Smoothing quasiprobabilities: from P through W to Q

Conventions. One bosonic mode has [a, a†] = 1, displacement operator D(ξ) = exp(ξa† − ξ*a), vacuum |0⟩ and coherent states |α⟩ = D(α)|0⟩. The measure d²ξ means d(Re ξ) d(Im ξ), and integrals run over the whole complex plane. For a density operator ρ and a real order s, define

χ_s(ξ) = Tr[ρD(ξ)] exp(s|ξ|²/2),

W_s(α) = (1/π²) ∫ d²ξ χ_s(ξ) exp(αξ* − α*ξ),

where χ_s is assumed absolutely integrable. The names are P = W₁, W = W₀ and Q = W₋₁. Since D(ξ) is unitary, |Tr[ρD(ξ)]| ≤ 1, so the integrability premise holds for every state when s < 0. For s ≥ 0 it is a condition on the state.

Problem 1. A Gaussian integral

For λ > 0 and complex u, v, show that

(1/π) ∫ d²β exp(−λ|β|² + uβ* + vβ) = (1/λ) exp(uv/λ).   (1)

Deduce the transform of exp(−λ|ξ|²).

Solution. Put β = x + iy. The exponent becomes

−λ(x² + y²) + (u + v)x + i(v − u)y.

Completing both squares gives π/λ times the exponential of [(u + v)² − (v − u)²]/(4λ) = uv/λ. Division by π proves (1).

Now take ξ as the integration variable, with u = α and v = −α*. Then

(1/π²) ∫ d²ξ exp(−λ|ξ|²) exp(αξ* − α*ξ) = exp(−|α|²/λ)/(πλ).   (2)

The right side is a normalized Gaussian whose mean of |α|² is λ.

Problem 2. The smoothing chain

Let t < s and let χ_s be absolutely integrable. Express W_t through W_s.

Solution. The definition of χ_s gives

χ_t(ξ) = χ_s(ξ) exp[−(s − t)|ξ|²/2].

Introduce the kernel

G(β) = [2/(π(s − t))] exp[−2|β|²/(s − t)],

which is the right side of (2) with λ = (s − t)/2. By (1), with u = ξ and v = −ξ*,

∫ d²β G(β) exp(ξβ* − ξ*β) = exp[−(s − t)|ξ|²/2].

Insert this into the integral for W_t. Both G and χ_s are absolutely integrable, so Fubini's theorem permits the order of integration to be exchanged. The phases combine to exp[(α − β)ξ* − (α − β)*ξ], and

W_t(α) = ∫ d²β G(β) W_s(α − β).   (3)

Lowering the order therefore convolves the quasiprobability with a positive, normalized Gaussian. From W to Q, s − t = 1 and the kernel is (2/π) exp(−2|β|²). From P to Q, s − t = 2 and it is (1/π) exp(−|β|²).

Problem 3. Order −1 gives a bounded, nonnegative function

Show that Q(α) = ⟨α|ρ|α⟩/π and find its bounds.

Solution. First establish the operator identity

(1/π) ∫ d²β |β⟩⟨β| exp(ξβ* − ξ*β) = exp(−|ξ|²/2) D(ξ).   (4)

Take its matrix element between coherent states ⟨μ| and |ν⟩. The overlap is

⟨μ|β⟩ = exp(−|μ|²/2 − |β|²/2 + μ*β).

Apart from the common factor exp(−|μ|²/2 − |ν|²/2), the left side is (1) with λ = 1, u = ν + ξ and v = μ* − ξ*. It equals

exp(μ*ν + ξμ* − ξ*ν − |ξ|²).

For the right side, the Baker–Campbell–Hausdorff formula gives

D(ξ) = exp(−|ξ|²/2) exp(ξa†) exp(−ξ*a).

Acting with a on |ν⟩ and with a† on ⟨μ| yields the same exponential. Coherent-state matrix elements determine a bounded operator, so (4) holds.

Multiply (4) by ρ and take the trace:

χ₋₁(ξ) = ∫ d²β [⟨β|ρ|β⟩/π] exp(ξβ* − ξ*β).

The bracket is continuous and integrable, and χ₋₁ is integrable. Fourier inversion therefore identifies the bracket with W₋₁. The eigenvalues of ρ lie between 0 and 1, hence

0 ≤ Q(α) = ⟨α|ρ|α⟩/π ≤ 1/π.

Problem 4. How far must one smooth?

Find W_s for the one-photon state |1⟩ with s < 1. Use it to determine the orders at which W_s is a nonnegative function for every state.

Solution. The normally ordered form of D(ξ) gives, for the number state |k⟩ and x = |ξ|²,

⟨k|D(ξ)|k⟩ = exp(−x/2) Σ_j (k choose j)(−x)^j/j! = exp(−x/2) L_k(x),   (5)

where j runs from 0 to k and L_k is the Laguerre polynomial. For k = 1 this yields

χ_s(ξ) = (1 − |ξ|²) exp(−λ|ξ|²), with λ = (1 − s)/2.

A factor −|ξ|² is produced by differentiation with respect to λ. Applying 1 + ∂/∂λ to (2) gives

W_s(α) = [exp(−|α|²/λ)/(πλ)] [1 − 1/λ + |α|²/λ²].

At the origin the last bracket is 1 − 1/λ, which is negative for 0 < λ < 1, that is, for −1 < s < 1. At s = −1 the function becomes |α|² exp(−|α|²)/π, which vanishes at the origin and is nowhere negative.

How much smoothing does it take to remove the negative region of the one-photon state? The figure shows W_s for |1⟩ against |α| at the orders s = 0, −1/2 and −1. The dip at the origin is shallower at s = −1/2 than at s = 0, and at s = −1 it has risen exactly to zero.

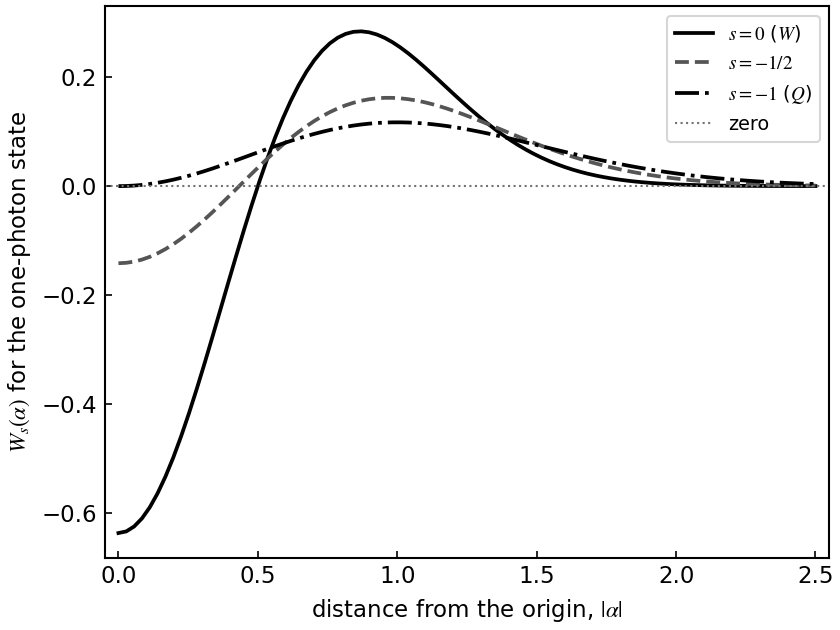

Problem 3 gives nonnegativity at s = −1 for every state, and (3) carries it to every lower order because the kernel is positive. Within s < 1, the orders that are nonnegative for all states are therefore exactly s ≤ −1.

Problem 5. Thermal states

A mode of frequency f is in equilibrium at temperature T. With q = exp[−hf/(k_B T)], its number-state populations are (1 − q)q^k. Find W_s.

Solution. The mean photon number is

n = q/(1 − q) = 1/(exp[hf/(k_B T)] − 1).

Average (5) over the populations and use the generating function

Σ_k q^k L_k(x) = exp[−xq/(1 − q)]/(1 − q), with 0 < q < 1.

The normalization factors cancel, leaving

Tr[ρD(ξ)] = exp[−(n + 1/2)|ξ|²].

Multiplication by exp(s|ξ|²/2) gives χ_s(ξ) = exp(−n_s|ξ|²). For n_s > 0, formula (2) then yields

W_s(α) = exp(−|α|²/n_s)/(πn_s), with n_s = n + (1 − s)/2.   (6)

The condition n_s > 0 includes s = 1 at every T > 0. The mean of |α|² is n for P, n + 1/2 for W and n + 1 for Q. Each of the two smoothing steps adds one half.

Problem 6. A superconducting resonator

Treat one mode of a superconducting resonator as a harmonic oscillator in thermal equilibrium, with f = 5 GHz and T = 100 mK.

(a) Find the three quasiprobabilities.
(b) Find how much of the mean |α|² in W remains when n is set to zero.
(c) At the same temperature, find the mode frequency at which Q(0)/P(0) = 0.9.
(d) Obtain the classical limit.

Solution. (a) The ratio of quantum to thermal energy is hf/(k_B T) = 2.40, so n = 0.0998. Equation (6) gives the following widths and peak heights.

Function | order s | mean of |α|² | value at α = 0
P | 1 | 0.0998 | 3.19
W | 0 | 0.600 | 0.531
Q | −1 | 1.10 | 0.289

All three are positive Gaussians centred at the origin. The peak of Q respects the bound 1/π = 0.318. Its value also follows from Problem 3: among coherent states, α = 0 is the vacuum, whose population is 1 − q = 1/(n + 1), so Q(0) = (1 − q)/π.

(b) At n = 0 the mean of |α|² in W is 1/2. Its share of the thermal value is

(1/2)/(n + 1/2) = tanh[hf/(2k_B T)] = 0.834.

More than half of the width parameter of W is thus the vacuum contribution.

(c) From (6), the ratio of the peak heights is

Q(0)/P(0) = n/(n + 1) = exp[−hf/(k_B T)].

The smoothing from P to Q lowers the peak by precisely one Boltzmann factor. For the 5 GHz mode this factor is 0.0908. To reach the ratio 0.9 at 100 mK, the frequency must be

f = (k_B T/h) ln(1/0.9) = 0.220 GHz,

which is below the frequency of the given mode.

(d) Let hf/(k_B T) → 0, so that n → ∞, and measure the amplitude in thermal units, α = √n η. The density in η is

n W_s(√n η) = [n/(πn_s)] exp(−|η|²n/n_s).

For fixed s, n_s/n = 1 + (1 − s)/(2n) → 1. The densities of P, W and Q therefore all tend to exp(−|η|²)/π. The smoothing kernels keep their widths in α, while their widths in η shrink to zero. In this limit the choice of operator ordering disappears from the thermal distribution.